Dear colleague,

Two long, parallel vias that carry current in opposite directions induce axial eddy currents in the silicon between and around them. The loss in those currents appears as a series resistance of the pair. For pitch $p$, silicon conductivity $\sigma$, angular frequency $\omega$ and skin depth $\delta=\sqrt{2/(\omega\mu_0\sigma)}$, the resistance added per unit length is, to leading order for $p\ll\delta$,

$$R'=\frac{\omega^2\mu_0^2\sigma p^2}{4\pi}\left[\ln\frac{\sqrt2\,\delta}{p}+1-\gamma_E\right],$$

where $\gamma_E$ is Euler's constant. Below I derive this twice, first from the voltage needed to drive the vias and then from the heat released in the silicon.

## Model and conventions

The vias are straight filaments along $z$, at transverse positions $\mathbf r_1$ and $\mathbf r_2$ with $|\mathbf r_1-\mathbf r_2|=p$. They carry $+I$ and $-I$. Their radius $a$ tends to zero, and they are insulated from the silicon, which is homogeneous, nonmagnetic and unbounded. Fields and currents do not depend on $z$. The drive acts on the vias alone.

Phasors are peak values with time factor $e^{i\omega t}$. $R'$ is the resistance of the whole loop, so it counts both vias, per unit length of the pair. The vias' internal resistance is left out, and so are transverse currents in the silicon, which belong to the shunt admittance of the pair.

With displacement current omitted, Faraday's and Ampère's laws give for the axial field $E(x,y)$

$$\nabla^2E-\gamma^2E=i\omega\mu_0 I\left[\delta^2(\mathbf r-\mathbf r_1)-\delta^2(\mathbf r-\mathbf r_2)\right],$$

$$\gamma^2=i\omega\mu_0\sigma=\frac{2i}{\delta^2},\qquad \gamma=\frac{1+i}{\delta}.$$

Here $\delta^2(\mathbf r)$ with a vector argument is the two-dimensional delta function. It is convenient to define

$$\kappa=\sqrt{\omega\mu_0\sigma}=\frac{\sqrt2}{\delta},\qquad s=\kappa p=\frac{\sqrt2\,p}{\delta}.$$

Thus $\gamma p=s\,e^{i\pi/4}$, and $p\ll\delta$ means $s\ll1$.

## First derivation: the driving voltage

**The field.** The decaying solution of $(\nabla^2-\gamma^2)G=-\delta^2(\mathbf r)$ is $G=K_0(\gamma r)/2\pi$, with $K_0$ the modified Bessel function. Superposing the two filaments gives

$$E=-\frac{i\omega\mu_0I}{2\pi}\left[K_0(\gamma|\mathbf r-\mathbf r_1|)-K_0(\gamma|\mathbf r-\mathbf r_2|)\right].$$

**The impedance.** At the surface of the first via the distances to the two axes are $a$ and, as $a\to0$, $p$. Hence

$$E_1=-\frac{i\omega\mu_0I}{2\pi}\left[K_0(\gamma a)-K_0(\gamma p)\right],\qquad E_2=-E_1.$$

To maintain the currents, the drive must supply an electromotive force per length $-E_1$ in the first via and $-E_2$ in the second. Round the loop these add to $-(E_1-E_2)=Z'I$, so that

$$Z'=\frac{i\omega\mu_0}{\pi}\left[K_0(\gamma a)-K_0(\gamma p)\right].$$

**The thin-via limit.** As $a\to0$, $K_0(\gamma a)\to-\ln(\gamma a/2)-\gamma_E$. Its real part diverges and contributes to the reactance. Its imaginary part is $-\pi/4$, the negative of the argument of $\gamma$. The resistance therefore has a finite limit:

$$R'=\operatorname{Re}Z'=\frac{\omega\mu_0}{\pi}\left[\frac{\pi}{4}+\operatorname{Im}K_0\!\left(s\,e^{i\pi/4}\right)\right].$$

This form holds for any ratio $p/\delta$ within the model.

**The close-pair limit.** For small $z$,

$$K_0(z)=-\left(1+\frac{z^2}{4}\right)\left(\ln\frac z2+\gamma_E\right)+\frac{z^2}{4}+O(z^4\ln z).$$

Insert $z=s\,e^{i\pi/4}$, for which $z^2=is^2$ and $\ln(z/2)=\ln(s/2)+i\pi/4$. The imaginary part is

$$\operatorname{Im}K_0=-\frac\pi4-\frac{s^2}{4}\left(\ln\frac s2+\gamma_E\right)+\frac{s^2}{4}+O(s^4|\ln s|).$$

The constant $-\pi/4$ cancels the self term of the vias, leaving

$$R'=\frac{\omega\mu_0s^2}{4\pi}\left[\ln\frac2s+1-\gamma_E\right].$$

Since $s^2=\omega\mu_0\sigma p^2$ and $2/s=\sqrt2\,\delta/p$, this is the stated result.

The real part of the same expansion gives the external inductance per length,

$$L'=\frac{\mu_0}{\pi}\left[\ln\frac pa-\frac{\pi s^2}{16}\right],$$

to order $s^2$. The eddy currents thus lower the inductance while they add resistance.

## Second derivation: the heat in the silicon

**Energy balance.** The mean power dissipated per length is $\tfrac12\sigma\int|E|^2\,d^2r$. The power delivered to the loop against the external field is $\tfrac12R'|I|^2$. Equating them gives

$$R'=\frac{\sigma}{|I|^2}\int|E|^2\,d^2r.$$

**The field in wavevector space.** Define $\hat E(\mathbf k)=\int E\,e^{-i\mathbf k\cdot\mathbf r}\,d^2r$. The field equation becomes algebraic:

$$\hat E(\mathbf k)=-\frac{i\omega\mu_0I}{k^2+i\kappa^2}\left(e^{-i\mathbf k\cdot\mathbf r_1}-e^{-i\mathbf k\cdot\mathbf r_2}\right).$$

At $\mathbf k=0$ the bracket vanishes, so the net axial current in the silicon is zero. Write $\mathbf p=\mathbf r_1-\mathbf r_2$. The squared modulus of the bracket is $2[1-\cos(\mathbf k\cdot\mathbf p)]$, and that of the denominator is $k^4+\kappa^4$. Parseval's theorem then yields

$$R'=\sigma\omega^2\mu_0^2\int\frac{d^2k}{(2\pi)^2}\,\frac{2[1-\cos(\mathbf k\cdot\mathbf p)]}{k^4+\kappa^4}.$$

The average of $\cos(\mathbf k\cdot\mathbf p)$ over the direction of $\mathbf k$ is the Bessel function $J_0(kp)$. With $x=kp$,

$$R'=\frac{\omega^2\mu_0^2\sigma p^2}{\pi}F(s),\qquad F(s)=\int_0^\infty\frac{x[1-J_0(x)]}{x^4+s^4}\,dx.$$

**Splitting the integral.** Divide the range at $X=\sqrt s$, so that $s\ll X\ll1$ as $s\to0$.

Below $X$, use $1-J_0(x)=x^2/4+O(x^4)$:

$$\int_0^X\frac{x^3}{4(x^4+s^4)}\,dx=\frac1{16}\ln\left(1+\frac{X^4}{s^4}\right)=\frac14\ln\frac Xs+O(s^2).$$

The omitted term in $1-J_0$ contributes $O(X^2)=O(s)$.

Above $X$, replace $x^4+s^4$ by $x^4$. The relative change of the integrand is at most $s^4/X^4=s^2$. Integration by parts, with $J_0'=-J_1$, gives

$$\int_X^\infty\frac{1-J_0(x)}{x^3}\,dx=\frac{1-J_0(X)}{2X^2}+\frac12\int_X^\infty\frac{J_1(x)}{x^2}\,dx.$$

The first term tends to $1/8$. For the second, use $(J_1/x)'=-J_2/x$ and integrate by parts again:

$$\int_X^\infty\frac{J_1}{x^2}\,dx=-\frac{J_1(X)}{X}\ln X+\int_X^\infty\frac{J_2(x)}{x}\ln x\,dx.$$

As $X\to0$, $J_1(X)/X\to1/2$. The last integral follows from the Mellin transform

$$\int_0^\infty x^{\epsilon-1}J_2(x)\,dx=2^{\epsilon-1}\frac{\Gamma(1+\epsilon/2)}{\Gamma(2-\epsilon/2)},\qquad -2<\epsilon<\tfrac32.$$

Differentiating at $\epsilon=0$, with $\psi=\Gamma'/\Gamma$, $\psi(1)=-\gamma_E$ and $\psi(2)=1-\gamma_E$, gives

$$\int_0^\infty\frac{J_2(x)}{x}\ln x\,dx=\frac12\left(\ln2-\gamma_E+\frac12\right).$$

The upper part of the split is therefore

$$\int_X^\infty\frac{1-J_0(x)}{x^3}\,dx=\frac14\left[\ln\frac2X+1-\gamma_E\right]+o(1).$$

**The sum.** Adding the two parts removes $X$:

$$F(s)=\frac14\left[\ln\frac2s+1-\gamma_E\right]+o(1).$$

Multiplication by $\omega^2\mu_0^2\sigma p^2/\pi$ reproduces the result.

## Your via pair

Take a pitch of 200 µm, silicon of resistivity 1 Ω cm and a frequency of 5 GHz.

| Quantity | Value |
|---|---|
| Skin depth $\delta$ | 712 µm |
| Ratio $p/\delta$ | 0.281 |
| Bracket in the result | 2.04 |
| $R'$, close-pair formula | 1.01 Ω/mm |
| $R'$, Bessel-function form | 1.015 Ω/mm |

The close-pair formula lies below the Bessel-function form by 0.37 %.

The close-pair formula is compared with the Bessel-function form over a range of pitch, with the frequency held at 5 GHz and the resistivity at 1 Ω cm. The curves run together at small pitch and have visibly separated by $p=\delta$. At larger pitch the close-pair formula passes through a maximum and falls, while the Bessel-function form keeps rising over the range shown.

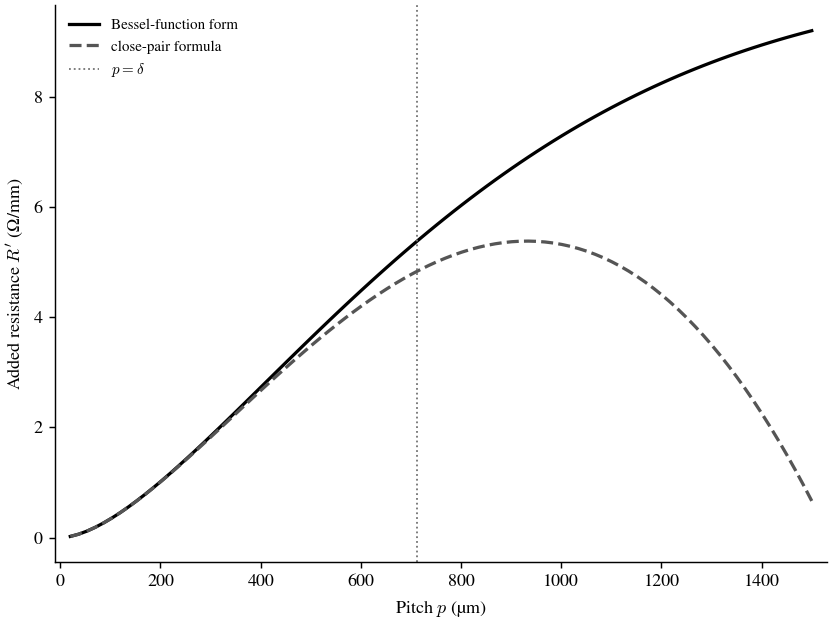

For planning a sweep, let $\Lambda$ denote the bracket. At fixed $p$ and $\sigma$, $\Lambda$ contains $-\tfrac12\ln\omega$; at fixed $\omega$ and $\sigma$, it contains $-\ln p$. Differentiation gives the local exponents

$$\frac{\partial\ln R'}{\partial\ln\omega}=2-\frac1{2\Lambda},\qquad \frac{\partial\ln R'}{\partial\ln p}=2-\frac1\Lambda.$$

For your pair they are 1.75 and 1.51. A log-log plot against frequency or pitch should therefore have a slope below 2 in this model.

Displacement current can be restored by replacing $\sigma$ with $\sigma+i\omega\varepsilon$ in $\gamma^2$. I take the compiled static dielectric constant of silicon, 11.7 (300 K, Ioffe Institute), and assume that it applies at your frequency. The ratio $\eta=\omega\varepsilon/\sigma$ is then 0.0325. The argument of $\gamma$ becomes $\tfrac12(\pi/2+\arctan\eta)$, and the first derivation gives

$$R'=\frac{\omega\mu_0}{\pi}\left[\arg\gamma+\operatorname{Im}K_0(\gamma p)\right].$$

Its value is 1.027 Ω/mm, which exceeds the Bessel-function value in the table by 1.2 %.

## What each route assumes

Both routes assume the model stated at the start: long, insulated, thin vias with equal and opposite currents, in unbounded homogeneous silicon that obeys Ohm's law. Both omit displacement current in deriving the stated formula, and both take $p\ll\delta$ in the last step.

**The voltage route** assumes that the external field at each via can be evaluated at a radius $a$ that is small compared with $p$ and $\delta$. It needs the decaying Green function and the small-argument series of $K_0$. It keeps the phase of the field, and so gives the inductance along with the resistance.

**The heat route** assumes that all the power delivered against the external field becomes Joule heat in the silicon. The exponential decay of $E$ justifies this, since no power then escapes to infinity. It needs a square-integrable field, which the logarithmic singularity at each filament allows, and it needs no field value at a via. Because it uses $|E|^2$, it gives the resistance without the inductance.